# Fast methyl rotation and the split transverse decay of three protons

The transverse magnetisation of a rapidly rotating methyl group in a slowly tumbling molecule decays in two parts of equal weight. One half relaxes at the rate $R_2=\tfrac{9}{20}b^2\tau$, where $b$ is the proton–proton dipolar coupling and $\tau$ the tumbling time. The decay rates of the other half contain no term proportional to $\tau$.

## 1. Premises and conventions

1. **Spins.** Three equivalent protons of spin 1/2 form an equilateral triangle of side $r$. Spin operators are dimensionless and Hamiltonians are in rad/s. The total spin is $\mathbf F=\mathbf I_1+\mathbf I_2+\mathbf I_3$, with $F_\pm=F_x\pm iF_y$. The $z$ axis is directed so that the Zeeman Hamiltonian is $\omega_0F_z$ with $\omega_0>0$.
2. **Interaction.** The model contains the three dipolar couplings within the group and no other relaxation mechanism. Their strength is $b=\mu_0\gamma^2\hbar/(4\pi r^3)$, where $\gamma$ is the proton gyromagnetic ratio.
3. **Jumps.** The triangle makes instantaneous, classical, memoryless jumps of a third of a turn about its threefold axis $\mathbf n$. The rate to each of the two neighbouring positions is $k$.
4. **Tumbling.** The molecular frame that carries $\mathbf n$ undergoes isotropic rotational diffusion with coefficient $D_r$, independently of the jumps. The tumbling time is $\tau=1/(6D_r)$.
5. **Weak coupling and high temperature.** We take $b\tau\ll1$, $\hbar\omega_0\ll k_BT$ and observation times $t\gg\tau$. Under these conditions the Bloch–Redfield equation applies.
6. **Fast jumps.** The time $\tau_e$, defined by $1/\tau_e=1/\tau+3k$, satisfies $2\omega_0\tau_e\ll1$.

Label the proton pairs $p=1,2,3$. A pair with spins $\mathbf I$ and $\mathbf I'$, joined along the unit vector $\mathbf u_p$, has the Hamiltonian

$$H_p=b\left[\mathbf I\cdot\mathbf I'-3(\mathbf I\cdot\mathbf u_p)(\mathbf I'\cdot\mathbf u_p)\right]=-b\sum_{q=-2}^{2}C_q^*(\mathbf u_p)\,A_q^p. \tag{1}$$

Here $C_q=\sqrt{4\pi/5}\,Y_{2q}$ are spherical harmonics with Condon–Shortley phases, and $C_0$ is the Legendre polynomial $P_2(\cos\theta)=(3\cos^2\theta-1)/2$. The spin operators form a tensor of rank 2:

$$A_0=3I_zI_z'-\mathbf I\cdot\mathbf I',\quad A_{\pm1}=\mp\sqrt{\tfrac32}\,(I_zI_\pm'+I_\pm I_z'),\quad A_{\pm2}=\sqrt{\tfrac32}\,I_\pm I_\pm'.$$

The operator $A_q$ changes $F_z$ by $q$, and $A_{-q}=(-1)^qA_q^\dagger$. Over the eight spin states,

$$\mathrm{Tr}\,(A_q^{p\dagger}A_q^{p'})=3\delta_{pp'}. \tag{2}$$

To see this, write $A_0=2I_zI_z'-I_xI_x'-I_yI_y'$, whose square has trace $8(4+1+1)/16=3$. Rotational invariance gives the same value for each $q$. A product from two different pairs contains a lone spin operator and has zero trace.

## 2. Correlation functions of the motion

### Threefold jumps

Let $x$ be the probability that the triangle occupies a given position. That position empties at rate $2k$ and fills at rate $k$ from either neighbour, so

$$\dot x=-2kx+k(1-x)=k(1-3x).$$

The departure from $1/3$ therefore decays as $e^{-3kt}$. The probabilities of finding the triangle in its starting position, or in one specified other position, are

$$x_{\rm same}=\tfrac13(1+2e^{-3kt}),\qquad x_{\rm other}=\tfrac13(1-e^{-3kt}).$$

Take a unit vector $\mathbf u$ that turns with the group at an angle $\beta$ to the axis, and define $S=P_2(\cos\beta)$. The average of $\mathbf u\mathbf u^T$ over the three positions is $\cos^2\beta\,\mathbf n\mathbf n^T+\tfrac12\sin^2\beta\,(\mathbf 1-\mathbf n\mathbf n^T)$. Its traceless part is $S$ times that of $\mathbf n\mathbf n^T$. A dipolar coupling depends on direction through this traceless part, so the averaged coupling is that of a vector along $\mathbf n$, multiplied by $S$.

Two different positions of $\mathbf u$ have the scalar product $\cos^2\beta-\tfrac12\sin^2\beta=S$. With the frame held still, and with angle brackets for the ensemble average,

$$\langle P_2(\mathbf u(0)\cdot\mathbf u(t))\rangle=x_{\rm same}+2x_{\rm other}P_2(S)=S^2+(1-S^2)e^{-3kt}. \tag{3}$$

The jumps thus scale the coupling by $S$ and the long-lived part of its correlation function by $S^2$:

| Vector | $\beta$ | $\cos\beta$ | $S$ | $S^2$ |
|---|---|---|---|---|
| C–H, ideal tetrahedral geometry | 109.5° | $-1/3$ | $-1/3$ | $1/9$ |
| H–H | right angle | $0$ | $-1/2$ | $1/4$ |

### Cross-correlation between pairs

Oriented head to tail, the three edges $\mathbf u_p$ are the three positions of one vector, and a jump permutes them. For $p\ne p'$, edge $p'$ lies along the initial direction of edge $p$ with probability $x_{\rm other}$. Otherwise their scalar product is $-1/2$, for which $P_2=-1/8$. The cross-correlation is therefore

$$x_{\rm other}-\tfrac18(1-x_{\rm other})=\tfrac14-\tfrac38e^{-3kt}.$$

It has the same plateau, $1/4$, as the autocorrelation (3) of an edge.

### Adding the tumbling

A vector fixed in the frame diffuses on the unit sphere. Harmonics of rank 2 are eigenfunctions of this diffusion with decay rate $6D_r$, so independent tumbling multiplies each correlation function by $e^{-t/\tau}$:

$$G_{pp'}(t)=\langle P_2(\mathbf u_p(0)\cdot\mathbf u_{p'}(t))\rangle=\tfrac14e^{-t/\tau}+\tfrac38(3\delta_{pp'}-1)\,e^{-t/\tau_e}. \tag{4}$$

The addition theorem states that $\sum_qC_q(\mathbf u)C_q^*(\mathbf u')=P_2(\mathbf u\cdot\mathbf u')$. In an isotropic liquid the five components contribute equally and are mutually uncorrelated, which gives

$$\langle C_q(\mathbf u_p(t))\,C_{q'}^*(\mathbf u_{p'}(0))\rangle=\tfrac15\delta_{qq'}G_{pp'}(t). \tag{5}$$

## 3. The relaxation operator

Let $\sigma$ be the departure of the spin density operator from equilibrium, in the frame rotating at $\omega_0$. In this frame each $A_q^p$ in $H=\sum_pH_p$ acquires a factor $e^{iq\omega_0t}$. The Bloch–Redfield equation is

$$\dot\sigma=-\int_0^\infty\langle[H(t),[H(t-t'),\sigma]]\rangle\,dt'\equiv-\Gamma\sigma.$$

Insert (1) for $H(t-t')$ and its adjoint form for $H(t)$, and average with (5). The factors that oscillate with $t$ cancel, leaving

$$\Gamma\sigma=\frac{b^2}{5}\sum_{q,p,p'}\left(\int_0^\infty G_{pp'}(t')\,e^{-iq\omega_0t'}dt'\right)[A_q^{p\dagger},[A_q^{p'},\sigma]].$$

The two terms of (4) split $\Gamma$ into a tumbling part $\Gamma_t$ and a jump part $\Gamma_e$.

The tumbling term of (4) is the same for all $p$ and $p'$. The sums over pairs can therefore be taken inside the commutators, where they form $Q_q=\sum_pA_q^p$:

$$\Gamma_t\sigma=\frac{b^2}{20}\sum_qg(q\omega_0)\,[Q_q^\dagger,[Q_q,\sigma]]. \tag{6}$$

The time integral defines the complex spectral density

$$g(\omega)=\frac{\tau}{1+i\omega\tau}=j(\omega)-i\ell(\omega),\qquad j(\omega)=\frac{\tau}{1+\omega^2\tau^2},\qquad \ell(\omega)=\omega\tau\,j(\omega).$$

In this convention $j(0)=\tau$.

The corresponding integral for the jump term is $\tau_e/(1+iq\omega_0\tau_e)$, which premise 6 reduces to $\tau_e$. Define $B_q^p=A_q^p-Q_q/3$, the departure of one pair from the mean of the three. The double sum with weights $3\delta_{pp'}-1$ equals three times a single sum over the $B_q^p$, so

$$\Gamma_e\sigma=\frac{9}{40}b^2\tau_e\sum_{q,p}[B_q^{p\dagger},[B_q^p,\sigma]]. \tag{7}$$

## 4. Spin states and signal weights

Three spins 1/2 combine into one quartet with $F=3/2$ and two doublets with $F=1/2$. The quartet states are symmetric under permutations of the protons. The doublets form an irreducible two-dimensional representation of those permutations.

A $\pi/2$ pulse about $y$ leaves $\sigma$ with a transverse part proportional to $F_x=(F_++F_-)/2$ and a longitudinal part proportional to $F_z$. Each term of $\Gamma$ combines operators that change $F_z$ by $q$ and by $-q$, so the longitudinal part continues to commute with $F_z$ and gives no transverse signal. The terms $F_+$ and $F_-$ evolve as adjoints of each other, so it suffices to follow $\sigma(0)=F_+$. The normalised transverse signal is $s(t)=\mathrm{Tr}(F_-\sigma)/\mathrm{Tr}(F_-F_+)$.

Number the quartet states $m=3/2,1/2,-1/2,-3/2$ from 1 to 4, and let $E_{\mu\nu}=|\mu\rangle\langle\nu|$. The elements $\langle m+1|F_+|m\rangle=\sqrt{F(F+1)-m(m+1)}$ give

$$F_+=X_o+X_c+X_d,\qquad X_o=\sqrt3\,(E_{12}+E_{34}),\qquad X_c=2E_{23}.$$

Here $X_o$ describes the two outer quartet lines, $X_c$ the central line, and $X_d$ is $F_+$ restricted to the doublets. These operators are orthogonal under the trace product, with squared norms $\mathrm{Tr}(X^\dagger X)$ of 6, 4 and 2. For $\sigma=a_oX_o+a_cX_c+a_dX_d$ the signal is

$$s=\tfrac12a_o+\tfrac13a_c+\tfrac16a_d, \tag{8}$$

and all three amplitudes start at 1. The outer lines carry half of the signal.

## 5. Relaxation by tumbling

For a single spin 1/2, $3I_z^2-\mathbf I^2$, $I_zI_\pm+I_\pm I_z$ and $I_\pm^2$ all vanish. Expanding the same products of the total spin therefore leaves the pair terms, each counted twice:

$$Q_0=\tfrac12(3F_z^2-\mathbf F^2),\quad Q_{\pm1}=\mp\sqrt{\tfrac38}\,(F_zF_\pm+F_\pm F_z),\quad Q_{\pm2}=\sqrt{\tfrac38}\,F_\pm^2.$$

These operators commute with $\mathbf F^2$ and vanish for $F=1/2$. Hence $\Gamma_tX_d=0$. On the quartet they are

$$Q_0=\tfrac32\,\mathrm{diag}(1,-1,-1,1),\qquad Q_1=-\tfrac{3}{\sqrt2}N,\qquad Q_2=\tfrac{3}{\sqrt2}L,$$

with $N=E_{12}-E_{34}$ and $L=E_{13}+E_{24}$.

The operator $Q_0$ moves the levels $m=\pm1/2$ together, so it leaves the central frequency unchanged. It moves the two levels of an outer line in opposite directions: $[Q_0,E_{12}]=3E_{12}$ and $[Q_0,E_{34}]=-3E_{34}$.

For $q\neq0$, the rule $E_{\mu\nu}E_{\rho\eta}=\delta_{\nu\rho}E_{\mu\eta}$ gives three nonzero inner commutators. Each is followed here by its outer commutator:

$$[N^\dagger,E_{12}+E_{34}]=\mathrm{diag}(-1,1,1,-1),\qquad[N,\mathrm{diag}(-1,1,1,-1)]=2(E_{12}+E_{34}),$$

$$[N,E_{23}]=L,\qquad[N^\dagger,L]=2E_{23},$$

$$[L^\dagger,E_{23}]=-N^\dagger,\qquad[L,-N^\dagger]=2E_{23}.$$

With the squared prefactor $9/2$ restored, $[Q_q^\dagger,[Q_q,X]]$ is $X$ times the following number:

| Operator | $q=-2$ | $q=-1$ | $q=0$ | $q=1$ | $q=2$ |
|---|---|---|---|---|---|
| $X_o$ | 0 | 9 | 9 | 0 | 0 |
| $X_c$ | 9 | 0 | 0 | 9 | 0 |
| $X_d$ | 0 | 0 | 0 | 0 | 0 |

Equation (6) now gives $\Gamma_tX_o=(R_o+i\delta_o)X_o$ and $\Gamma_tX_c=(R_c+i\delta_c)X_c$, with

$$R_o=\tfrac{9}{20}b^2[j(0)+j(\omega_0)],\qquad\delta_o=\tfrac{9}{20}b^2\ell(\omega_0), \tag{9}$$

$$R_c=\tfrac{9}{20}b^2[j(\omega_0)+j(2\omega_0)],\qquad\delta_c=\tfrac{9}{20}b^2[\ell(2\omega_0)-\ell(\omega_0)]. \tag{10}$$

The $R$ are decay rates, and the $\delta$ are shifts of the line frequencies from $\omega_0$. The term $j(0)$ appears in the outer lines and is absent from the central and doublet lines.

This split comes from cross-correlation, as deleting the terms with $p\ne p'$ shows. For one pair, $A_0$ has the values $1/2,-1,1/2$ on the triplet and commutes with the third spin. Thus $[A_0,[A_0,F_+]]=\tfrac94(I_++I_+')$. Each proton belongs to two pairs, so the sum over pairs is $\tfrac92F_+$. Without cross-correlation, the $j(0)$ term would damp the whole signal at the single rate $\tfrac{9}{40}b^2\tau$.

## 6. Relaxation by the jumps

The three $A_q^p$ have equal matrix elements between the symmetric quartet states, so $B_q^p$ vanishes within the quartet. It also vanishes within the doublet space, because the Wigner–Eckart theorem forbids a rank-2 operator to connect spin 1/2 with spin 1/2. Every nonzero element of $B_q^p$ therefore links the quartet with a doublet.

The set of $B_q^p$ is closed under taking adjoints, up to signs. With indices suppressed, the sum in (7) becomes

$$\sum[B^\dagger,[B,\sigma]]=Y\sigma+\sigma Y-2\,\mathcal T(\sigma),\qquad Y=\sum B^\dagger B,\qquad\mathcal T(\sigma)=\sum B^\dagger\sigma B.$$

**Loss term.** The operator $Y$ commutes with rotations and permutations. By Schur's lemma it is a constant on the quartet and a constant on the doublet space. Both spaces have four states, and each link contributes equally to the trace over either, so the constants are equal. Equation (2) gives $\sum_p\mathrm{Tr}(B_q^{p\dagger}B_q^p)=9-3=6$ for each $q$. Hence $Y=5\cdot6/8=15/4$, and each amplitude is lost at the rate

$$w=\tfrac{9}{40}b^2\tau_e\cdot\tfrac{15}{2}=\tfrac{27}{16}b^2\tau_e. \tag{11}$$

**Transfer term.** The map $\mathcal T$ exchanges quartet and doublet operators, preserves tensor rank and permutation symmetry, and is self-adjoint under the trace product. It sends the doublet part of $\mathbf F$ to a vector operator on the quartet. By the Wigner–Eckart theorem this is a multiple $\lambda$ of the quartet part of $\mathbf F$.

To find $\lambda$, evaluate $\sum\mathrm{Tr}(F_z[B^\dagger,[B,F_z]])$ in two ways. The relation $[F_z,B_q^p]=qB_q^p$ gives $6\sum_qq^2=60$. The expansion above, with $\mathrm{Tr}F_z^2=6$ of which the quartet supplies 5, gives $\tfrac{15}{2}\cdot6-2\cdot2\cdot5\lambda=45-20\lambda$. Therefore $\lambda=-3/4$, and

$$\Gamma_eX_d=wX_d+\tfrac15w\,(X_o+X_c).$$

Conversely, $\mathcal T(X_o)$ and $\mathcal T(X_c)$ are permutation-symmetric doublet operators that raise $m$ by one, so they are multiples of $X_d$. Self-adjointness and the squared norms 6, 4 and 2 fix the coefficients:

$$\Gamma_eX_o=wX_o+\tfrac35wX_d,\qquad\Gamma_eX_c=wX_c+\tfrac25wX_d.$$

## 7. The split decay

The three amplitudes obey a closed linear system. For $\mathbf a=(a_o,a_c,a_d)^T$,

$$\dot{\mathbf a}=-M\mathbf a,\qquad M=\begin{pmatrix}R_o+w+i\delta_o&0&w/5\\0&R_c+w+i\delta_c&w/5\\3w/5&2w/5&w\end{pmatrix}. \tag{12}$$

Gershgorin's theorem places the eigenvalues in discs centred on the diagonal elements, with radii $w/5$, $w/5$ and $w$. If $R_o>R_c+2w$, the first disc is separate from the others and holds one eigenvalue. One mode then decays at a rate within $w/5$ of $R_o+w$. The other two decay at rates no greater than

$$R_c+2w<\frac{9b^2}{16}\left(\frac{1}{\omega_0^2\tau}+\frac2k\right), \tag{13}$$

where we used $j(\omega)<1/(\omega^2\tau)$ and $\tau_e<1/(3k)$. This bound falls as the tumbling slows, while the fast rate grows. The zero-frequency spectral density that remains in the slow modes is $\tau_e$, through $w$.

Now impose slow tumbling, $\omega_0\tau\gg1$, and define $R_2=\tfrac{9}{20}b^2\tau$. Equations (9) to (11) give

$$\frac{R_o-R_2}{R_2}<\frac{1}{(\omega_0\tau)^2},\quad\frac{R_c}{R_2}<\frac{5}{4(\omega_0\tau)^2},\quad\frac{|\delta_{o,c}|}{R_2}<\frac{1}{\omega_0\tau},\quad\frac{w}{R_2}=\frac{15\tau_e}{4\tau}.$$

Slow tumbling and premise 6 together imply $\tau_e\ll\tau$, so all four ratios tend to zero and $M/R_2\to\mathrm{diag}(1,0,0)$. At fixed $R_2t$, the signal (8) becomes

$$\boxed{s(t)=\tfrac12e^{-R_2t}+\tfrac12,\qquad R_2=\tfrac{9}{20}b^2\tau.} \tag{14}$$

The conditions are $1/\omega_0\ll\tau\ll1/b$ and $3k\gg2\omega_0$. The decaying half belongs to the outer lines of the quartet. The other half consists of the central line, with weight $1/3$, and the doublets, with weight $1/6$; its later evolution follows from (12).

## 8. Numerical illustration: a model of supercooled toluene

Represent the supercooled liquid by rigid, isotropically tumbling molecules with one methyl group each, and leave out couplings to protons outside the group. The assumed parameters are $b/2\pi$ = 20 kHz, $\tau$ = 20 ns and $k$ = 100 ns$^{-1}$. The results below belong to this model and are not measured properties of toluene. The proton frequency is $\omega_0/2\pi$ = 400 MHz, and the high-temperature premise is taken to hold.

The motional conditions are met, since $b\tau$ = 0.00251, $2\omega_0\tau_e$ = 0.0168 and $\omega_0\tau$ = 50.3. Equations (9) to (11) and (14) give:

| Quantity | Value |
|---|---|
| Limiting fast rate $R_2$ | 142.12 s$^{-1}$ |
| Outer-line rate $R_o$ | 142.18 s$^{-1}$ |
| Central-line rate $R_c$ | 0.0703 s$^{-1}$ |
| Jump rate contribution $w$ | 0.0888 s$^{-1}$ |
| Outer-line shift $\delta_o$ | 2.83 rad/s |
| Central-line shift $\delta_c$ | −1.41 rad/s |

The fast half has the time constant $1/R_2$ = 7.04 ms. By (13), both slow modes have time constants of at least 4.0 s, more than a hundred times longer.

The next table compares the magnitude of the signal from (8) and (12) with the limit (14). Its last column is the decay $e^{-R_2t/2}$ that the $j(0)$ term would give without cross-correlation.

| $t$ (ms) | From (8) and (12) | Limit (14) | Without cross-correlation |
|---|---|---|---|
| 5 | 0.745 | 0.746 | 0.701 |
| 10 | 0.620 | 0.621 | 0.491 |
| 20 | 0.527 | 0.529 | 0.241 |
| 50 | 0.496 | 0.500 | 0.029 |

At these times the limit (14) agrees with the solution of (12) to within 1 %. After 50 ms the model retains 49.6 % of its initial signal, whereas three uncorrelated pairs would retain 2.9 %.

The step from (8) and (12) to the limit (14) is shown on a logarithmic time axis, for $b/2\pi$ = 20 kHz, $\tau$ = 20 ns, $k$ = 100 ns$^{-1}$ and $\omega_0/2\pi$ = 400 MHz. The full signal follows the limit as the outer lines decay on the time scale $1/R_2$, and levels off near $1/2$, while the signal without cross-correlation falls to zero. It drops clearly below the plateau only after hundreds of milliseconds, when the slow rates $R_c$ and $w$ and the shift $\delta_c$, all neglected in (14), take effect.

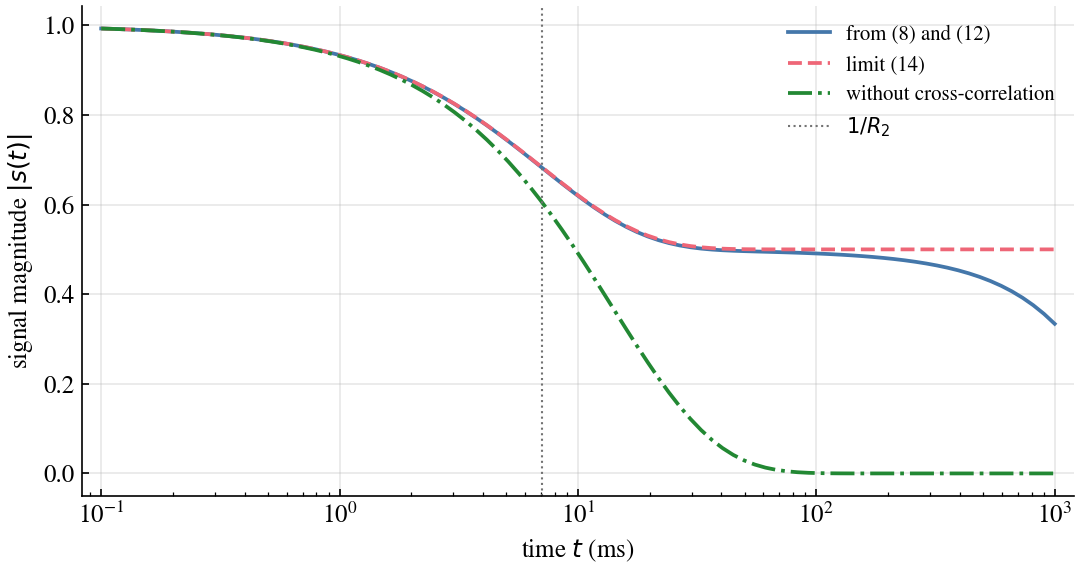

